Appendix. Turnaround dose error from scan-amplifier lag

Problem

An Al⁺ beam of current I = 0.1 mA is swept along x across a SiC wafer of diameter 2R = 150 mm by a triangular drive of frequency 500 Hz (period T = 2.0 ms). The scan amplifier is a linear first-order stage with an assumed time constant u = 0.02 ms. Take the beam as a point, its deflection as proportional to the amplifier output, and the scan as being in its periodic steady state. The wafer moves perpendicular to x at constant speed V. Dose means incident ions per unit area, averaged over the advance VT of one period.

(a) How long after a reversal of the drive does the single-leg dose error fall to ε = 0.50 %?

(b) What is the smallest drive amplitude that meets this tolerance across the diameter?

(c) Find V for a nominal dose D₀ = 10¹⁴ cm⁻², and the excess dose at the ends of that diameter from both legs together.

Solution

(a) Count t from a reversal of the drive. Expressed as a beam position, the drive is s = −A + vt for 0 ≤ t ≤ T/2, with amplitude A and nominal speed v = 4A/T. The beam position x and velocity w = dx/dt obey

x + uw = −A + vt.  (1)

Differentiation gives u dw/dt + w = v, so w = v + C exp(−t/u). Successive legs are mirror images, so w(T/2) = −w(0). With k = exp(−T/(2u)) this fixes C = −2v/(1 + k):

w = v[1 − 2 exp(−t/u)/(1 + k)].  (2)

The beam therefore turns later than the drive, at

t₀ = u ln[2/(1 + k)] = 0.0139 ms.

A leg deposits I/(ew) ions per unit length, where e is the elementary charge. Its relative excess over the nominal I/(ev) is, for t > t₀,

δ(t) = v/w − 1 = 2/[(1 + k) exp(t/u) − 2],  (3)

which is positive and decreasing. Setting δ = ε gives the overscan time

t₁ = u ln{2(1 + ε)/[ε(1 + k)]} = 0.1199 ms.  (4)

For T ≫ u and ε ≪ 1 this reduces to u ln(2/ε), here 0.1198 ms.

Setting δ = ε in (3) amounts to finding where the single-leg error, plotted against t for u = 0.02 ms and T = 2.0 ms, crosses the tolerance of 0.50 %. The error diverges as t approaches t₀, where the beam is momentarily at rest, but within a few time constants it joins the exponential 2 exp(−t/u), a straight line on the logarithmic scale. At the crossing, t₁ = 0.1199 ms, the two curves are indistinguishable, which is why u ln(2/ε) is so close to (4).

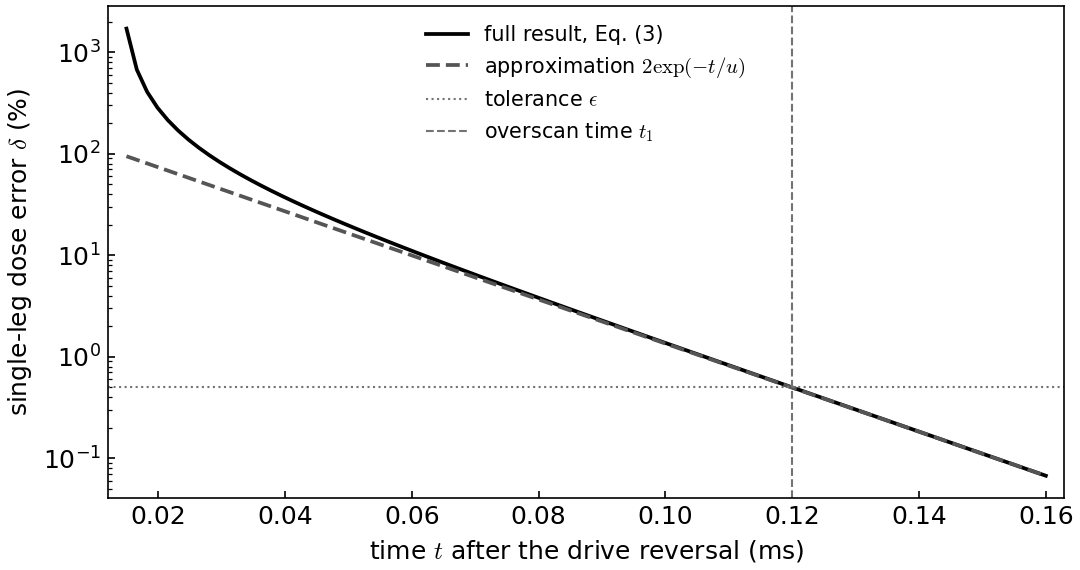

(b) The beam must reach the edge x = −R no earlier than t₁. At that time w = v/(1 + ε), so (1) gives

x(t₁) = −A + vτ, with τ = t₁ − u/(1 + ε) = 0.100 ms.

The condition is x(t₁) ≤ −R. Since v = 4A/T and 4τ < T, the smallest amplitude is

A = R/(1 − 4τ/T) = 75 mm/0.800 = 93.8 mm.  (5)

Then v = 188 m/s. By (1) with w = 0, the beam turns at |x| = A − vt₀ = 91.2 mm, which is 16.2 mm outside the wafer.

(c) Each point is crossed once in each direction per period, with errors δ₊ and δ₋. Adding the two deposits and dividing by VT gives

D = D₀[1 + (δ₊ + δ₋)/2], with D₀ = 2I/(evVT) = I/(2eAV).  (6)

Hence V = I/(2eAD₀) = 3.33 mm/s, and the wafer passes the scan line in 2R/V = 45.1 s.

For x ≥ 0 on the forward leg, (1) requires t > T/4, so δ < δ(T/4) = 2.8 × 10⁻¹¹. By symmetry this bound covers both legs at the centre and the outgoing leg at either edge. The incoming leg has δ = ε at the edge. In this model the dose at either end of the diameter thus exceeds the centre dose by ε/2 = 0.25 %.